# Counting ground-state degrees of freedom on corner-sharing octahedra

Maxwell counting subtracts the number of constraints that define a ground state from the number of coordinates that describe the spins. The difference estimates how many independent ways the ground state can change at no energy cost. This tutorial derives the count for magnets built from corner-sharing units, states when it equals a true dimension, and proves that it does so near one ground state of the octahedral lattice.

## 1. Model and conventions

The magnet consists of $N$ identical units with $q$ sites each. Every site belongs to exactly two units. Each site $i$ carries a classical spin $\mathbf S_i$, a vector with $n$ real components and length 1. The spin magnitude is absorbed into the coupling. The case $n=2$ is called XY and the case $n=3$ Heisenberg.

Within a unit, every pair of spins has the same antiferromagnetic coupling $J>0$:

$$
H=J\sum_{a=1}^{N}\ \sum_{\substack{i<j\\ i,j\in a}}\mathbf S_i\cdot\mathbf S_j .
$$

There is no anisotropy, no applied field and no coupling beyond the units.

The setting is the lattice of Mn sites in an antiperovskite, where the units are octahedra and $q=6$. Equal coupling of all pairs is an assumption of the model. It covers the 12 edges of an octahedron and its 3 diagonals, 15 pairs in total.

The octahedron centres form a simple cubic lattice, labelled by integer vectors $\mathbf r=(r_x,r_y,r_z)$ in units of the lattice constant. The sites lie midway between neighbouring centres, at $\mathbf r+\hat{\boldsymbol\alpha}/2$ with $\alpha=x,y,z$. Each octahedron therefore has six corners, and each corner is shared by two octahedra. The block is periodic with $L\ge 2$ octahedra along each edge, so that $N=L^3$ and there are $3N$ spins.

A "degree of freedom" below means one real coordinate of the spin configuration. A Heisenberg spin has two, for instance its polar and azimuthal angles.

## 2. The energy as a sum of squares

Define the total spin of unit $a$,

$$
\mathbf L_a=\sum_{i\in a}\mathbf S_i .
$$

Squaring it gives $q$ terms with equal indexes, each equal to 1, and every pair twice:

$$
|\mathbf L_a|^2=q+2\sum_{\substack{i<j\\ i,j\in a}}\mathbf S_i\cdot\mathbf S_j .
$$

Solving for the pair sum and inserting it into $H$ yields

$$
H=\frac J2\sum_{a=1}^{N}|\mathbf L_a|^2-\frac{JNq}{2}.
$$

The second term is constant and the first cannot be negative. Hence $H\ge -JNq/2$, and equality holds precisely when

$$
\mathbf L_a=0\quad\text{for every unit } a .
$$

If at least one configuration satisfies all these conditions, the ground states are exactly the configurations that do. For octahedra the ground-state energy is then $-3J$ per octahedron, or $-J$ per spin.

## 3. The constraints can be satisfied

A single configuration is enough to show this. Choose three unit vectors in a plane at mutual angles of 120°:

$$
\mathbf S_x=(1,0,0),\qquad
\mathbf S_y=\left(-\tfrac12,\tfrac{\sqrt3}{2},0\right),\qquad
\mathbf S_z=\left(-\tfrac12,-\tfrac{\sqrt3}{2},0\right).
$$

The subscript names the type of site, not a vector component. Put $\mathbf S_\alpha$ on every site $\mathbf r+\hat{\boldsymbol\alpha}/2$. Each octahedron contains two sites of each type, on opposite corners, so

$$
\mathbf L_{\mathbf r}=2(\mathbf S_x+\mathbf S_y+\mathbf S_z)=0 .
$$

This "120° state" is a ground state for every $L$. The remaining question is how many others surround it.

## 4. The count

**Coordinates.** There are $N$ units with $q$ sites each, and the product $Nq$ counts each site twice. The number of spins is therefore $Nq/2$. The fixed length removes one of the $n$ components of each spin, which leaves

$$
F=\frac{Nq}{2}(n-1).
$$

**Constraints.** The vector equation $\mathbf L_a=0$ has $n$ components for each unit, so

$$
K=Nn .
$$

**Difference.** Subtraction gives

$$
D=F-K=N\left[\frac{q(n-1)}2-n\right]=\frac N2\,[\,n(q-2)-q\,].
$$

For $q>2$ the bracket is positive when $n>q/(q-2)$. The count $D$ then grows in proportion to the number of units; it is extensive.

| Units | $q$ | $n$ | $D/N$ |
|---|---|---|---|
| Triangles (kagome), Heisenberg | 3 | 3 | 0 |
| Tetrahedra (pyrochlore), XY | 4 | 2 | 0 |
| Tetrahedra (pyrochlore), Heisenberg | 4 | 3 | 1 |
| Octahedra, XY | 6 | 2 | 1 |
| Octahedra, Heisenberg | 6 | 3 | 3 |

For Heisenberg octahedra the bookkeeping per unit is short. Six corners, each shared by two octahedra, contribute three spins and hence six coordinates. Three constraints remove three of them, and three remain. An isolated octahedron would have twelve coordinates and a count of $12-3=9$. Sharing corners lowers the count because each spin then has to serve two constraints.

## 5. What the count proves

Subtracting equations from unknowns yields a dimension only under conditions on the equations. To find them, displace each spin slightly from a ground state. Let $\mathbf e_{i1},\dots,\mathbf e_{i,n-1}$ be orthonormal vectors perpendicular to $\mathbf S_i$, and write

$$
\mathbf S_i'=\sqrt{1-|\boldsymbol\varepsilon_i|^2}\;\mathbf S_i+\boldsymbol\varepsilon_i,
\qquad
\boldsymbol\varepsilon_i=\sum_{\mu=1}^{n-1}u_{i\mu}\,\mathbf e_{i\mu}.
$$

This keeps the length equal to 1. The $F$ numbers $u_{i\mu}$ are the coordinates, collected in a vector $u$. Since the square root differs from 1 only at second order and $\mathbf L_a=0$ initially,

$$
\mathbf L_a'=\sum_{i\in a}\boldsymbol\varepsilon_i+O(u^2).
$$

The first-order part is linear in $u$. Stacking it for all units gives $Au$, where the matrix $A$ has $K$ rows and $F$ columns. The energy above the ground state becomes

$$
H-E_0=\frac J2\,|Au|^2+O(u^3),\qquad E_0=-\frac{JNq}2 .
$$

A displacement has no quadratic energy cost exactly when $Au=0$. Such displacements are called harmonic zero modes. By the rank–nullity theorem their number is

$$
D_0=F-\operatorname{rank}A .
$$

A matrix with $K$ rows has rank at most $K$. Therefore

$$
D_0\ \ge\ F-K=D .
$$

This is the precise lower bound: at every state that satisfies the constraints, the number of harmonic zero modes is at least $D$. Each linear dependence among the rows of $A$ adds one zero mode.

The dimension of the set of ground states needs a further condition:

- **Full rank.** If $\operatorname{rank}A=K$ at a ground state, the implicit function theorem applies. The ground states near it form a smooth surface of dimension $D$.
- **Constant lower rank.** If the constraint functions have a derivative of the same rank $\rho<K$ at all configurations near the ground state, the constant-rank theorem gives a smooth surface of dimension $F-\rho$, which exceeds $D$.
- **Rank that changes nearby.** Neither theorem applies, and a harmonic zero mode need not continue into a finite motion.

The single equation $x^2+y^2=0$ in two unknowns shows why the last case has to be separated. Its count is $2-1=1$, but its solution is one point, of dimension 0. The derivative vanishes at that point and not around it.

## 6. Independence of the constraints around the 120° state

For Heisenberg octahedra, the rank of $A$ at the 120° state can be found in closed form. The matrix $AA^{\mathsf T}$ has the same rank as $A$ and is smaller, with $3N$ rows and columns.

**Step 1: the blocks.** The two vectors $\mathbf e_{i\mu}$ and the spin $\mathbf S_i$ form an orthonormal basis, so

$$
\sum_{\mu}\mathbf e_{i\mu}\mathbf e_{i\mu}^{\mathsf T}=1-\mathbf S_i\mathbf S_i^{\mathsf T}\equiv P_i .
$$

$P_i$ projects onto the plane perpendicular to $\mathbf S_i$. The $3\times3$ block of $AA^{\mathsf T}$ that links octahedra $a$ and $b$ is the sum of $P_i$ over the sites that belong to both.

**Step 2: translation symmetry.** In the 120° state, $P_i$ depends on the site type alone and is written $P_\alpha$. An octahedron shares all six corners with itself, which gives the diagonal block $2(P_x+P_y+P_z)$. It shares one site of type $\alpha$ with the neighbour at $\mathbf r+\hat{\boldsymbol\alpha}$ and one with the neighbour at $\mathbf r-\hat{\boldsymbol\alpha}$. For $L=2$ these neighbours coincide and their contributions add.

**Step 3: plane waves.** Apply $AA^{\mathsf T}$ to the vector with entries $\mathbf v\,e^{i\mathbf k\cdot\mathbf r}$. Periodicity requires $k_\alpha=2\pi m_\alpha/L$ with $m_\alpha=0,1,\dots,L-1$. The two neighbours along $\alpha$ contribute the factor $e^{ik_\alpha}+e^{-ik_\alpha}=2\cos k_\alpha$. The result is the same plane wave with $\mathbf v$ replaced by $M(\mathbf k)\mathbf v$, where

$$
M(\mathbf k)=\sum_{\alpha=x,y,z}2(1+\cos k_\alpha)\,P_\alpha .
$$

The large matrix thus splits into $N$ blocks of size $3\times3$.

**Step 4: null vectors.** Because $P_\alpha$ is a projector,

$$
\mathbf v^\dagger M(\mathbf k)\mathbf v=\sum_\alpha 2(1+\cos k_\alpha)\,|P_\alpha\mathbf v|^2 .
$$

No term is negative. The sum vanishes when every term does: for each $\alpha$, either $k_\alpha=\pi$ or $\mathbf v$ is parallel to $\mathbf S_\alpha$.

**Odd $L$.** The value $k_\alpha=\pi$ would need $m_\alpha=L/2$, which is not an integer. A null vector would have to be parallel to $\mathbf S_x$, $\mathbf S_y$ and $\mathbf S_z$ together. These directions differ, so $\mathbf v=0$. Every block is invertible and

$$
\operatorname{rank}A=3N=K .
$$

This is the full-rank case of Section 5. *For odd $L$, the ground states near the 120° state form a smooth surface of dimension exactly $D=3N$.* Three of these dimensions are rotations of all spins together, since no infinitesimal rotation leaves a non-collinear state unchanged. The other $3N-3$ change the relative orientations of the spins.

The smallest odd block, $L=3$, gives a direct check. There $\cos k_\alpha\ge-\tfrac12$, so each coefficient in $M(\mathbf k)$ is at least 1. The sum $P_x+P_y+P_z$ is diagonal with entries $\tfrac32,\tfrac32,3$. The smallest eigenvalue of $AA^{\mathsf T}$ is therefore $\tfrac32$, reached when all $k_\alpha=2\pi/3$, and no eigenvalue is zero.

Both branches of eigenvalues fall to zero only at $k=\pi$ when $M(\mathbf k)$ of the 120° state is followed along the diagonal $k_x=k_y=k_z=k$. The points mark the nonzero wave vectors that the periodic block allows, drawn on the lower branch. For $L=3$ they lie on either side of the zero, whereas for $L=4$ one of them falls exactly on it.

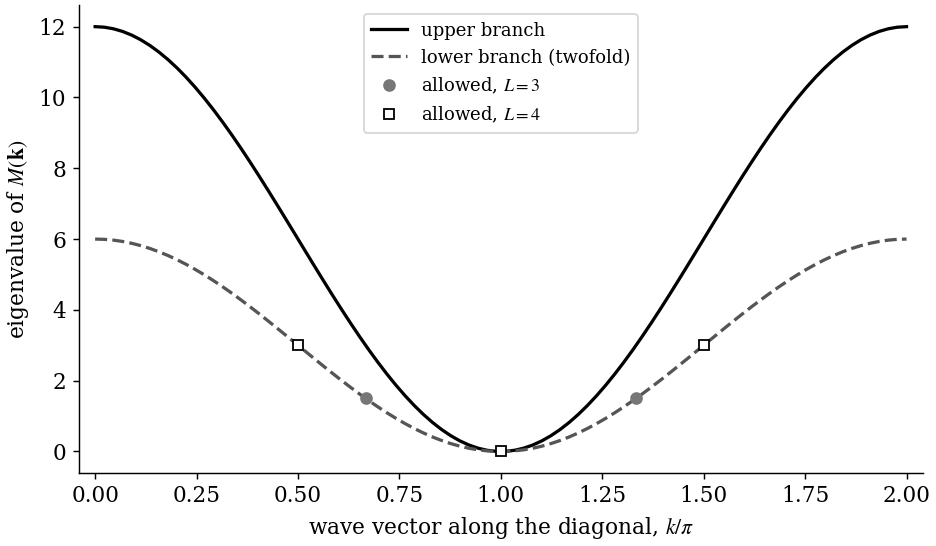

## 7. Dependent constraints

**Even $L$, 120° state.** Now $k_\alpha=\pi$ is allowed. Three cases exhaust the wave vectors:

1. All three components equal $\pi$. This is one wave vector with $M=0$, hence three null vectors.
2. Exactly two components equal $\pi$. The third has $L-1$ other values and may lie along any of three axes, which gives $3(L-1)$ wave vectors. Each has one null vector, parallel to the remaining $\mathbf S_\alpha$.
3. At most one component equals $\pi$. A null vector would have to be parallel to at least two different spin directions, so there is none.

The total is $3+3(L-1)=3L$ dependences. Consequently

$$
D_0=6N-(3N-3L)=3N+3L,\qquad \frac{D_0}{N}=3+\frac{3}{L^2}.
$$

The excess per octahedron tends to zero as $L$ grows.

The three dependences of case 1 have a simple origin. Give octahedra alternating signs $\eta_{\mathbf r}=(-1)^{r_x+r_y+r_z}$. For even $L$ the signs fit the periodic boundary, and every spin belongs to one positive and one negative octahedron. It cancels from the signed sum, so

$$
\sum_{\mathbf r}\eta_{\mathbf r}\mathbf L_{\mathbf r}=0
$$

for every spin configuration. If $N-1$ octahedra have zero total spin, the last one follows.

**Even $L$, collinear state.** Dependences can also be extensive. Let $\hat{\mathbf z}$ be a fixed direction in spin space and place the spin $(-1)^{r_\alpha}\hat{\mathbf z}$ on the site $\mathbf r+\hat{\boldsymbol\alpha}/2$. Opposite corners of each octahedron then carry opposite spins, and all $\mathbf L_{\mathbf r}$ vanish.

Every $P_i$ now equals the same projector onto the two directions perpendicular to $\hat{\mathbf z}$. The $N$ constraints along $\hat{\mathbf z}$ have no first-order part and drop out of the rank. For each of the two perpendicular directions, the eigenvalues are $\sum_\alpha2(1+\cos k_\alpha)$, with a single zero at $k_x=k_y=k_z=\pi$. Hence

$$
\operatorname{rank}A=2(N-1),\qquad D_0=6N-2(N-1)=4N+2 .
$$

This state has more than four harmonic zero modes per octahedron, while the count gives three. The lower bound holds, but it is not an equality. The result concerns the quadratic energy; it does not assign a dimension to the ground-state set at this point.

## 8. A thermal consequence of the count

The rank also fixes the heat capacity of the quadratic model. Retain the energy $\tfrac J2|Au|^2$ around the 120° state for odd $L$, treat the spins classically, and confine the coordinates along zero modes to a finite range independent of temperature $T$. In this model the stiff coordinates range over all real values.

An orthogonal change of coordinates turns the energy into $\sum_m\tfrac12\kappa_m w_m^2$ with $K$ positive stiffnesses $\kappa_m$. The remaining $D$ coordinates do not appear. For each stiff coordinate, the Boltzmann average is

$$
\left\langle\tfrac12\kappa w^2\right\rangle
=\frac{\int_{-\infty}^{\infty}\tfrac12\kappa w^2e^{-\kappa w^2/2k_BT}\,dw}{\int_{-\infty}^{\infty}e^{-\kappa w^2/2k_BT}\,dw}
=\frac{k_BT}{2}.
$$

Summing over the stiff coordinates and differentiating with respect to $T$ gives

$$
C=\frac{K}{2}k_B=\frac{F-D}{2}k_B .
$$

With $K=3N$ and $3N$ spins, this is $k_B/2$ per spin. If all $F=6N$ coordinates were stiff, the same calculation would give $k_B$ per spin. The zero modes halve the heat capacity of the model, whatever the value of $J$.

## 9. Numerical illustration

Take a periodic model block with $L=25$ octahedra along each edge and an assumed lattice constant of 0.4 nm. The Heisenberg spins sit on the Mn positions of the antiperovskite structure, and all pairs within an octahedron are equally coupled. The block edge is 10.0 nm.

The counts follow in order:

- octahedra: $N=L^3=$ 15625;
- spins: $Nq/2=$ 46875;
- coordinates: $F=Nq(n-1)/2=$ 93750;
- constraints: $K=Nn=$ 46875;
- remaining degrees of freedom: $D=F-K=$ 46875.

Since $L$ is odd, Section 6 guarantees that the constraints are independent at the 120° state. The last number is thus the dimension of the ground-state surface around that state, and it corresponds to three degrees of freedom per octahedron. Divided by the volume of the block, it is a density of 4.69 × 10²² cm$^{-3}$.

The quadratic model of Section 8 gives the block a heat capacity of $Kk_B/2=$ 3.24 × 10⁻¹⁹ J/K. Half of the block's spin coordinates store this thermal energy, and the other half are the zero modes found by the count.